# The Spruch–Rosenberg bound on the scattering length: a sign error and its repair

## Conventions and the bound

A slow electron meets a ground-state hydrogen atom, as in a hydrogen process plasma, with the two electron spins in a triplet state. We hold the atom fixed and model the s-wave motion with the radial operator

$$H=-\frac{d^2}{dr^2}+U(r),\qquad U=\frac{2mV}{\hbar^2},$$

where $m$ is the electron mass and $V$ the potential energy. We take $U$ to be real, bounded and exponentially decaying. The zero-energy solution obeys $Hu=0$, $u(0)=0$ and $u\to r-a$ at large $r$. This defines the scattering length $a$, taken to be finite. The zero-energy cross section in this spin channel is $\sigma=4\pi a^2$.

All trial functions are real, smooth and zero at the origin, and they and their derivatives approach their asymptotic forms exponentially. Write $\langle f|H|g\rangle=\int_0^\infty fHg\,dr$. A trial function $u_t\to r-a_t$ gives the Kohn estimate

$$a_K=a_t+\langle u_t|H|u_t\rangle .$$

Let the number of bound states of $H$ be $N$. Choose $N$ orthonormal, decaying trial states with $\langle\phi_m|H|\phi_n\rangle=\varepsilon_n\delta_{mn}$ and every $\varepsilon_n<0$. The Spruch–Rosenberg bound is

$$a\le a_+=a_K-\sum_{n=1}^N\frac{b_n^2}{\varepsilon_n},\qquad b_n=\langle\phi_n|H|u_t\rangle .\tag{1}$$

## A model of triplet scattering

The triplet spatial wave function is antisymmetric. With the atomic electron frozen in the 1s orbital, the orbital of the scattered electron can therefore be taken orthogonal to 1s. We represent this constraint by a well with one bound state, to which $u$ is orthogonal. That state belongs to the model and implies no bound state of the real triplet system.

With a length $d$ and the abbreviations $x=r/d$, $t=\tanh x$ and $s=\operatorname{sech}x$, the assumed well and its zero-energy solution are

$$U=-\frac{6s^2}{d^2},\qquad u=\frac d2\left[(3t^2-1)x-3t\right].$$

At large $r$, $u\to r-3d/2$, so $a=3d/2$. We tune the well to an assumed triplet scattering length of 1.77 $a_0$, where $a_0$ is the Bohr radius, which requires $d=$ 1.18 $a_0$. All numbers below are the model's.

A node of $u$ at $x>0$ requires $3t^2>1$ and $x=3t/(3t^2-1)$. The left side rises with $x$ while the right side falls from infinity, so there is one node. Sturm's oscillation theorem then gives $N=1$.

## A wrong attempt

**This attempt contains one faulty line, and its answer is wrong.**

Take a trial function with a free parameter $c$, and a normalised trial state:

$$u_t=d\,(x-ct),\qquad a_t=cd,\qquad \phi=\sqrt{\frac{15}{2d}}\;ts^2 .$$

Differentiation gives

$$Hu_t=\frac{s^2(4ct-6x)}{d},\qquad H\phi=\sqrt{\frac{15}{2d}}\;\frac{s^2(2t-6t^3)}{d^2}.$$

The integrals of $x^2s^2$, $xts^2$ and $xts^4$ over $0<x<\infty$ are $\pi^2/12$, $1/2$ and $1/6$. The remaining integrands become polynomials in $t$ through $dt=s^2dx$. The Kohn estimate is

$$\frac{a_K}{d}=-\frac{\pi^2}{2}+6c-\frac43c^2 .\tag{A1}$$

The trial state has

$$\varepsilon=-\frac{4}{7d^2},\qquad b=\sqrt{\frac{15}{2d}}\left(\frac{8c}{15}-1\right),\tag{A2}$$

so the bound-state term has the size

$$\frac{b^2}{|\varepsilon|}=\frac{56}{15}\left(c-\frac{15}{8}\right)^2d .\tag{A3}$$

Reading the minus sign in (1) as an instruction to take this amount away, the attempt continues with

$$a\le a_W=a_K-\frac{b^2}{|\varepsilon|}.\qquad\text{(wrong)}\tag{A4}$$

At $c=5/3$, the Kohn estimate is 1.61 $a_0$ and the amount removed is 0.19 $a_0$. Before rounding these are combined to give the **wrong answer** $a\le$ 1.42 $a_0$.

## The symptom

The supposed upper bound lies below the model's scattering length of 1.77 $a_0$.

The failure can also be seen without knowing $a$. A valid upper bound holds for every $c$, so we may minimise it. Lines (A1), (A3) and (A4) give

$$\frac{a_W}{d}=-\frac{76}{15}c^2+20c-\frac{105}{8}-\frac{\pi^2}{2}.$$

This parabola opens downward. A minimiser would drive it to $-\infty$, which is impossible for an upper bound on a finite number.

A second check applies to any well with one bound state. Replace $u_t$ by $u_t+\lambda\phi$, which leaves $a_t$ unchanged. Then $b$ becomes $b+\lambda\varepsilon$, and both $a_K$ and $b^2/\varepsilon$ change by $2\lambda b+\lambda^2\varepsilon$. These changes cancel in (1). In $a_W$ they add to $4\lambda b+2\lambda^2\varepsilon$, which falls without limit as $|\lambda|$ grows.

## The faulty line

The fault is in (A4). The denominator in (1) is the signed quantity $\varepsilon=-|\varepsilon|$, so

$$-\frac{b^2}{\varepsilon}=+\frac{b^2}{|\varepsilon|}.$$

Subtracting a negative number raises the estimate. Line (A4) replaced $\varepsilon$ by its magnitude and kept the minus sign in front.

## The mended derivation

**Step 1: isolate the error.** Let $w=u_t-u$. It vanishes at the origin and tends to the constant $a-a_t$. Since $Hu=0$, we have $Hu_t=Hw$, and two integrations by parts give

$$\langle u|H|w\rangle=\big[u'w-uw'\big]_0^\infty=a-a_t .$$

Hence $\langle u_t|H|u_t\rangle=a-a_t+\langle w|H|w\rangle$, or

$$a=a_K-\langle w|H|w\rangle .\tag{2}$$

An upper bound on $a$ thus needs a lower bound on $\langle w|H|w\rangle$.

**Step 2: complete the square.** For functions that vanish at the origin and tend to constants, $\langle f|H|g\rangle=\int_0^\infty(f'g'+Ufg)\,dr$, which is symmetric in $f$ and $g$. Also $\langle\phi_n|H|w\rangle=b_n$, so this element is computable although $w$ is unknown. Define

$$\chi=w-\sum_n\frac{b_n}{\varepsilon_n}\phi_n .$$

Then $\langle\phi_n|H|\chi\rangle=0$ for each $n$, and

$$\langle w|H|w\rangle=\langle\chi|H|\chi\rangle+\sum_n\frac{b_n^2}{\varepsilon_n}.\tag{3}$$

**Step 3: count the negative directions.** Suppose that $\langle\chi|H|\chi\rangle<0$. The matrix of $H$ among $\phi_1,\dots,\phi_N,\chi$ would be diagonal with $N+1$ negative entries.

Make $\chi$ square-integrable by multiplying it by $e^{-\eta r}$ with $\eta>0$. The kinetic term added by this cutoff vanishes as $\eta\to0$, because $\int_0^\infty\eta^2e^{-2\eta r}dr=\eta/2$, and every matrix element tends to its former value. The matrix therefore stays negative definite for small $\eta$. By the min–max principle, $H$ would have at least $N+1$ bound states, contrary to the premise. Thus $\langle\chi|H|\chi\rangle\ge0$.

**Step 4: combine.** Equations (2) and (3) give $a=a_+-\langle\chi|H|\chi\rangle$, so

$$\boxed{a\le a_+=a_K-\sum_n\frac{b_n^2}{\varepsilon_n}=a_K+\sum_n\frac{b_n^2}{|\varepsilon_n|}}$$

The proof requires one negative-energy trial state for each bound state, but the $\phi_n$ need not be eigenfunctions of $H$. For $N=0$ the sum is empty and $a\le a_K$.

## The size of the error

Adding (A3) to (A1) gives

$$\frac{a_+}{d}=\frac{12}{5}c^2-8c+\frac{105}{8}-\frac{\pi^2}{2}.$$

This parabola opens upward. Its minimum, at $c=5/3$, yields the mended result $a\le$ 1.80 $a_0$. The table compares the three expressions, to be read against $a=$ 1.77 $a_0$.

| $c$ | Kohn $a_K/a_0$ | Wrong $a_W/a_0$ | Mended $a_+/a_0$ |
|---|---|---|---|
| $1$ | -0.32 | -3.69 | 3.06 |
| $5/3$ | 1.61 | 1.42 | 1.80 |
| $15/8$ | 1.92 | 1.92 | 1.92 |
| $3$ | 1.26 | -4.32 | 6.83 |

At $c=15/8$ the coupling $b$ vanishes and the three columns agree, so a check at that point would miss the slip. In the other rows $a_K$ is already below $a$, and the wrong sign moves the result further down.

Only the mended bound stays above the model's $a=$ 1.77 $a_0$ when the three expressions are plotted against $c$ at fixed $d=$ 1.18 $a_0$, and it comes closest at $c=5/3$. The Kohn estimate and the wrong result both curve downward and cross the horizontal line that marks $a$. The three curves touch at $c=15/8$; elsewhere $a_+$ lies above $a_K$ by $b^2/|\varepsilon|$ and $a_W$ lies below it by the same amount.

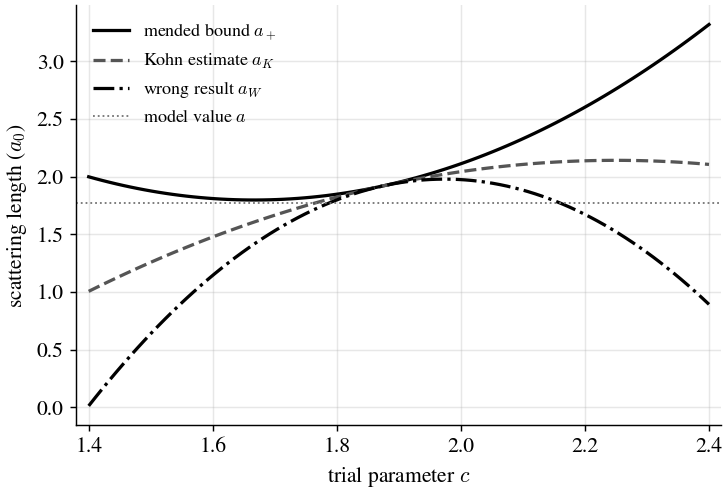

At $c=5/3$ the slip shifts the result by

$$a_+-a_W=\frac{2b^2}{|\varepsilon|},$$

which is 0.38 $a_0$. The wrong value lies 20% below $a$, while the mended bound lies 1.6% above it. Used as estimates in $\sigma=4\pi a^2$, they give 7.05 × 10⁻¹⁶ cm² and 1.14 × 10⁻¹⁵ cm², against the model's triplet cross section of 1.10 × 10⁻¹⁵ cm². The wrong sign makes the cross section 36% too small, and the mended bound makes it 3.2% too large.